# Electron mass of CdO from its direct gap at Γ

## Problem

The conduction-band minimum of rock-salt CdO is modelled by an s-like level at Γ, coupled by the momentum operator to a p-like valence triplet at Γ. The following data are given.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Direct gap Γ–Γ at 100 K | $E_g$ | 2.28 eV | compiled value, Menéndez-Proupin 2004 |
| Kane energy | $E_P$ | 10 eV | assumed model parameter |
| Spin–orbit splitting of the valence triplet | $\Delta_{so}$ | 0.05 eV | assumed model parameter |
| Electron density of a doped layer | $n$ | 10²⁰ cm⁻³ | given condition |

Find:

1. the electron mass $m^*$ at the band edge;
2. the value obtained when the spin–orbit splitting is set to zero, and its relative deviation from part 1;
3. the change of $m^*$ when the assumed Kane energy is replaced by 8 eV or 12 eV;
4. the Fermi energy and the electron mass at the Fermi wavevector of the doped layer.

**Conventions.** The free-electron mass is $m_0$. The gap $E_g$ is the conduction edge $E_c$ minus the fourfold valence level with $j=3/2$. The twofold level with $j=1/2$ lies $\Delta_{so}>0$ below that. The measured direct gap is identified with $E_g$. Bloch functions at Γ are normalised over one unit cell. With real orbitals $S$ and $X,Y,Z$, the real Kane parameter $P$ and the Kane energy $E_P$ are defined by

$$\frac{\hbar}{m_0}\langle S|p_z|Z\rangle=iP,\qquad E_P=\frac{2m_0P^2}{\hbar^2}=\frac{2}{m_0}\left|\langle S|p_z|Z\rangle\right|^2 .$$

**Premises.** The model keeps the s level and the p triplet, each with two spin states, and leaves out all other bands. The part of the spin–orbit operator that depends on the wavevector is dropped. The doped layer is three-dimensional and uniform, its levels are filled as at zero temperature, and doping leaves $E_g$, $E_P$ and $\Delta_{so}$ unchanged.

## Results

The band-edge mass obeys

$$\boxed{\frac{m_0}{m^*}=1+\frac{E_P}{3}\left[\frac{2}{E_g}+\frac{1}{E_g+\Delta_{so}}\right]}$$

and for $\Delta_{so}\to0$ this becomes $m_0/m^*=1+E_P/E_g$.

At a wavevector of magnitude $k$ the conduction energy is

$$E(k)=E_c+\frac{\hbar^2k^2}{2m_0}+\varepsilon ,\qquad \varepsilon=P^2k^2F(\varepsilon),$$

$$F(\varepsilon)=\frac{2}{3(\varepsilon+E_g)}+\frac{1}{3(\varepsilon+E_g+\Delta_{so})},$$

where $\varepsilon$ is the non-negative solution. The mass defined by $m(k)=\hbar^2k/(dE/dk)$ follows from

$$\frac{m_0}{m(k)}=1+E_P\,\frac{F^2}{F-\varepsilon F'},\qquad F'=\frac{dF}{d\varepsilon}.$$

| Model result | Value |
|---|---|
| Band-edge mass $m^*$ | 0.1868 $m_0$ |
| Band-edge mass for $\Delta_{so}=0$ | 0.1857 $m_0$ |
| Fermi energy above $E_c$ | 0.381 eV |
| Mass at the Fermi wavevector | 0.2249 $m_0$ |

These masses rest on the assumed $E_P$ and $\Delta_{so}$, and are therefore results of the model built on the measured gap.

## Solution: derivation of the formulas

### The k·p matrix

Write a Bloch state as $e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}$. Under the stated premises, its periodic part obeys

$$\left[H_0+\frac{\hbar}{m_0}\mathbf k\cdot\mathbf p+\frac{\hbar^2k^2}{2m_0}\right]u_{\mathbf k}=E\,u_{\mathbf k},$$

where $H_0$ contains the kinetic energy, the crystal potential and the remaining spin–orbit operator.

In the rock-salt structure, take inversion about a cation site. The orbital $S$ is even and $X,Y,Z$ are odd. Since $\mathbf p$ is odd, it has no matrix elements within $S$ or within the triplet. A twofold rotation about the $x$ axis leaves $S$ and $p_x$ unchanged but reverses $Y$ and $Z$, so $\langle S|p_x|Y\rangle=\langle S|p_x|Z\rangle=0$. The same argument holds for the other axes. Threefold rotations about a cube diagonal make the three remaining elements equal:

$$\langle S|p_x|X\rangle=\langle S|p_y|Y\rangle=\langle S|p_z|Z\rangle .$$

For $\mathbf k\neq0$ define the normalised real orbital

$$R=\frac{k_xX+k_yY+k_zZ}{k}.$$

The k·p term then couples $S$ to $R$ with matrix element $iPk$ and conserves spin. It does not couple $S$ to the two triplet orbitals orthogonal to $R$.

### Spin–orbit weights

In the triplet, cubic symmetry gives the spin–orbit operator the form

$$H_{so}=\frac{2\Delta_{so}}{3\hbar^2}\,\mathbf L\cdot\mathbf S,$$

where $\mathbf L$ denotes the angular-momentum matrices for $l=1$ and $\mathbf S$ is the spin operator. The eigenvalues of $\mathbf L\cdot\mathbf S/\hbar^2$ are $1/2$ for $j=3/2$ and $-1$ for $j=1/2$. The corresponding energies are $\Delta_{so}/3$ and $-2\Delta_{so}/3$, so their separation is $\Delta_{so}$.

The projectors onto the two levels are

$$Q_{3/2}=\frac{2+2\mathbf L\cdot\mathbf S/\hbar^2}{3},\qquad Q_{1/2}=\frac{1-2\mathbf L\cdot\mathbf S/\hbar^2}{3}.$$

Inserting the eigenvalues $1/2$ and $-1$ gives 1 and 0 for the first operator, and 0 and 1 for the second.

The matrices of $\mathbf L$ in the real basis $X,Y,Z$ are imaginary and Hermitian. The expectation value $\langle R|\mathbf L|R\rangle$ is therefore both imaginary and real, hence zero. For any two spin states $s$ and $s'$ it follows that

$$\langle R,s|\mathbf L\cdot\mathbf S|R,s'\rangle=\langle R|\mathbf L|R\rangle\cdot\langle s|\mathbf S|s'\rangle=0,$$

$$\langle R,s|Q_{3/2}|R,s'\rangle=\frac23\,\delta_{ss'},\qquad \langle R,s|Q_{1/2}|R,s'\rangle=\frac13\,\delta_{ss'} .$$

The weights $2/3$ and $1/3$ are independent of the direction of $\mathbf k$.

### Elimination of the valence states

Let $a$ be the two-component conduction amplitude and $b$ the six-component valence amplitude. Let $\rho$ map a spin state $s$ to $|R,s\rangle$. Measured from $E_c$, the valence Hamiltonian at Γ is

$$H_v=-E_gQ_{3/2}-(E_g+\Delta_{so})Q_{1/2}.$$

The term $\hbar^2k^2/2m_0$ is the same for all eight basis states. With $\varepsilon=E-E_c-\hbar^2k^2/2m_0$ the eigenvalue equations are

$$\varepsilon a=iPk\,\rho^\dagger b,\qquad (\varepsilon-H_v)b=-iPk\,\rho a .$$

For $\varepsilon\ge0$ the operator $\varepsilon-H_v$ has positive eigenvalues and can be inverted:

$$(\varepsilon-H_v)^{-1}=\frac{Q_{3/2}}{\varepsilon+E_g}+\frac{Q_{1/2}}{\varepsilon+E_g+\Delta_{so}} .$$

Substituting $b$ into the first equation and using $i(-i)=1$ gives

$$\varepsilon a=P^2k^2\left[\frac{2}{3(\varepsilon+E_g)}+\frac{1}{3(\varepsilon+E_g+\Delta_{so})}\right]a .$$

If $a$ were zero, the second equation would give $b=0$. Thus $a\neq0$, and $\varepsilon=P^2k^2F(\varepsilon)$. The function $F$ is positive and decreasing for $\varepsilon\ge0$, so $\varepsilon/F(\varepsilon)$ increases from zero without bound. Each $k$ therefore has one non-negative solution $\varepsilon$, shared by two spin states. It tends to zero as $k\to0$ and belongs to the conduction band.

### Band-edge mass

Since $F$ is differentiable at $\varepsilon=0$, small $k$ gives $\varepsilon=P^2k^2F(0)+O(k^4)$. Hence

$$E(k)=E_c+\frac{\hbar^2k^2}{2m_0}\left[1+\frac{2m_0P^2}{\hbar^2}F(0)\right]+O(k^4).$$

The definition $1/m^*=\hbar^{-2}\,d^2E/dk^2$ at $k=0$ yields

$$\frac{m_0}{m^*}=1+E_PF(0),$$

which is the boxed formula. The valence levels lie below the conduction level, so their coupling raises the conduction energy and makes $m^*$ smaller than $m_0$.

### Mass at finite wavevector

Because $dE/dk=2k\,dE/d(k^2)$, the definition of $m(k)$ gives

$$\frac{m_0}{m(k)}=\frac{2m_0}{\hbar^2}\frac{dE}{d(k^2)}=1+\frac{2m_0}{\hbar^2}\frac{d\varepsilon}{d(k^2)} .$$

From $P^2k^2=\varepsilon/F(\varepsilon)$ one obtains

$$P^2\frac{d(k^2)}{d\varepsilon}=\frac{F-\varepsilon F'}{F^2}.$$

Taking the reciprocal and inserting $E_P=2m_0P^2/\hbar^2$ gives the stated formula for $m(k)$. At $\varepsilon=0$ it reduces to the band-edge formula.

## Solution: numerical values

### Part 1: band-edge mass

The energy of the lower valence level below the conduction edge is

$$E_g+\Delta_{so}=2.28\ \mathrm{eV}+0.05\ \mathrm{eV}=2.33\ \mathrm{eV}.$$

The sum of the two weighted inverse gaps is

$$F(0)=\frac{2}{3(2.28\ \mathrm{eV})}+\frac{1}{3(2.33\ \mathrm{eV})}=0.4355\ \mathrm{eV^{-1}} .$$

Multiplication by the Kane energy cancels the energy units:

$$\frac{m_0}{m^*}=1+(10\ \mathrm{eV})(0.4355\ \mathrm{eV^{-1}})=5.355.$$

Thus $m^*=$ 0.1868 $m_0$, or 1.701 × 10⁻³¹ kg.

### Part 2: zero spin–orbit splitting

Setting $\Delta_{so}=0$ gives

$$\frac{m_0}{m^*_{0}}=1+\frac{10\ \mathrm{eV}}{2.28\ \mathrm{eV}}=5.386,\qquad m^*_{0}=0.1857\,m_0 .$$

This mass is 0.58 percent smaller than the result of part 1. The sign follows from $1/(E_g+\Delta_{so})<1/E_g$: moving the $j=1/2$ level away from the conduction edge weakens its contribution.

A second comparison replaces both gaps by their weighted mean,

$$\bar E=\frac23E_g+\frac13(E_g+\Delta_{so})=E_g+\frac{\Delta_{so}}3 .$$

Direct subtraction gives

$$F(0)-\frac1{\bar E}=\frac{2\Delta_{so}^2}{9E_g(E_g+\Delta_{so})(E_g+\Delta_{so}/3)}>0 .$$

The mean-gap mass is therefore larger than $m^*$. Together, the two substitutions enclose the result:

$$0.18567\,m_0<m^*<0.18677\,m_0 .$$

The deviation of the mean-gap form starts at second order in $\Delta_{so}$, whereas setting $\Delta_{so}=0$ at fixed $E_g$ leaves a first-order deviation.

### Part 3: dependence on the assumed Kane energy

At fixed $F(0)$, differentiation of $m^*/m_0=[1+E_PF(0)]^{-1}$ gives

$$\frac{d\ln m^*}{d\ln E_P}=-\frac{E_PF(0)}{1+E_PF(0)}=-\left(1-\frac{m^*}{m_0}\right).$$

At $E_P=$ 10 eV the magnitude of this logarithmic derivative is 0.813. The full formula gives the following masses.

| Assumed $E_P$ (eV) | $m_0/m^*$ | $m^*/m_0$ |
|---|---|---|
| 8 | 4.484 | 0.2230 |
| 10 | 5.355 | 0.1868 |
| 12 | 6.226 | 0.1606 |

A larger Kane energy means stronger coupling between the levels and hence a smaller electron mass.

### Part 4: doped layer

The energy depends on the magnitude of $\mathbf k$ and increases with it, so the occupied states fill a sphere. With two spin states per wavevector,

$$n=\frac{2}{(2\pi)^3}\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2},\qquad k_F=(3\pi^2n)^{1/3}.$$

For $n=$ 10²⁰ cm⁻³ this gives $k_F=$ 1.436 nm⁻¹. The free-electron term is

$$\frac{\hbar^2k_F^2}{2m_0}=0.07856\ \mathrm{eV}.$$

The Kane parameter and the coupling energy are

$$P=\sqrt{\frac{\hbar^2E_P}{2m_0}}=0.6173\ \mathrm{eV\,nm},\qquad Pk_F=0.8863\ \mathrm{eV}.$$

Multiplying $\varepsilon=P^2k_F^2F(\varepsilon)$ by its denominators produces

$$\varepsilon(\varepsilon+E_g)(\varepsilon+E_g+\Delta_{so})=P^2k_F^2\left(\varepsilon+E_g+\frac{2\Delta_{so}}3\right).$$

Both sides have the unit eV³. The positive root is $\varepsilon_F=$ 0.3023 eV. The Fermi energy above the conduction edge is therefore

$$E_F-E_c=0.07856\ \mathrm{eV}+0.3023\ \mathrm{eV}=0.3809\ \mathrm{eV}.$$

A parabola with the band-edge mass would give

$$\frac{\hbar^2k_F^2}{2m^*}=0.4207\ \mathrm{eV},$$

which is larger because $F(\varepsilon_F)<F(0)$.

For the mass at $k_F$, the required values are

$$F(\varepsilon_F)=0.3848\ \mathrm{eV^{-1}},\qquad -F'(\varepsilon_F)=0.1481\ \mathrm{eV^{-2}} .$$

The quotient $F^2/(F-\varepsilon F')$ has the unit eV⁻¹, so its product with $E_P$ is a pure number. It follows that

$$\frac{m_0}{m(k_F)}=1+(10\ \mathrm{eV})\frac{F(\varepsilon_F)^2}{F(\varepsilon_F)-\varepsilon_FF'(\varepsilon_F)}=4.447,$$

and $m(k_F)=$ 0.2249 $m_0$. This is 20.4 percent above the band-edge mass.

The mass at the Fermi wavevector rises with electron density for all three assumed Kane energies, and a larger Kane energy gives a smaller mass over the whole range shown. The curves give $m(k_F)/m_0$ against $n$ for $E_P=$ 8, 10 and 12 eV, with $E_g=$ 2.28 eV and $\Delta_{so}=$ 0.05 eV held fixed. Towards low density the curve for 10 eV approaches its band-edge mass, marked by the horizontal line, while the vertical line marks the density of the doped layer.

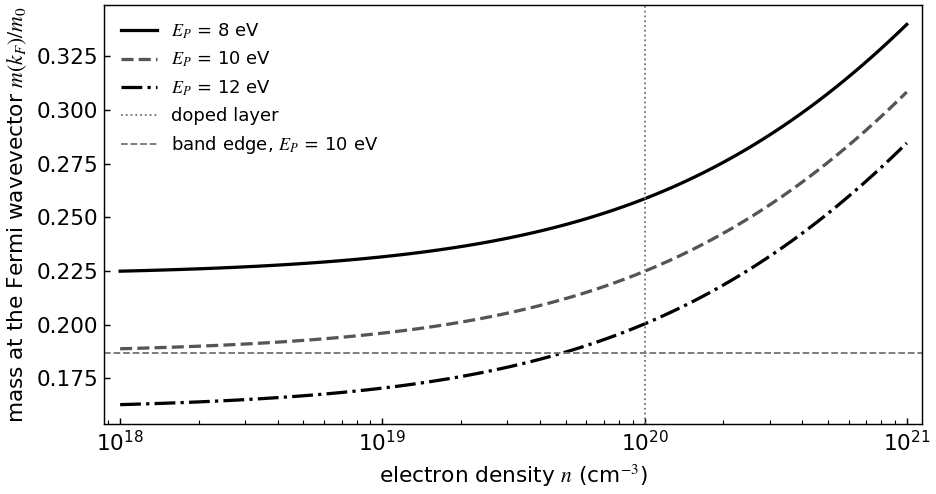

The case $\Delta_{so}=0$ supplies a closed form for comparison. Then $\varepsilon(\varepsilon+E_g)=P^2k^2$, whose non-negative root and mass are

$$\varepsilon=\frac{-E_g+\sqrt{E_g^2+4P^2k^2}}2,\qquad \frac{m_0}{m(k)}=1+\frac{E_P}{\sqrt{E_g^2+4P^2k^2}} .$$

At $k_F$ this expression gives 0.2241 $m_0$. As $k\to0$ it returns $m_0/m^*=1+E_P/E_g$, in agreement with part 2.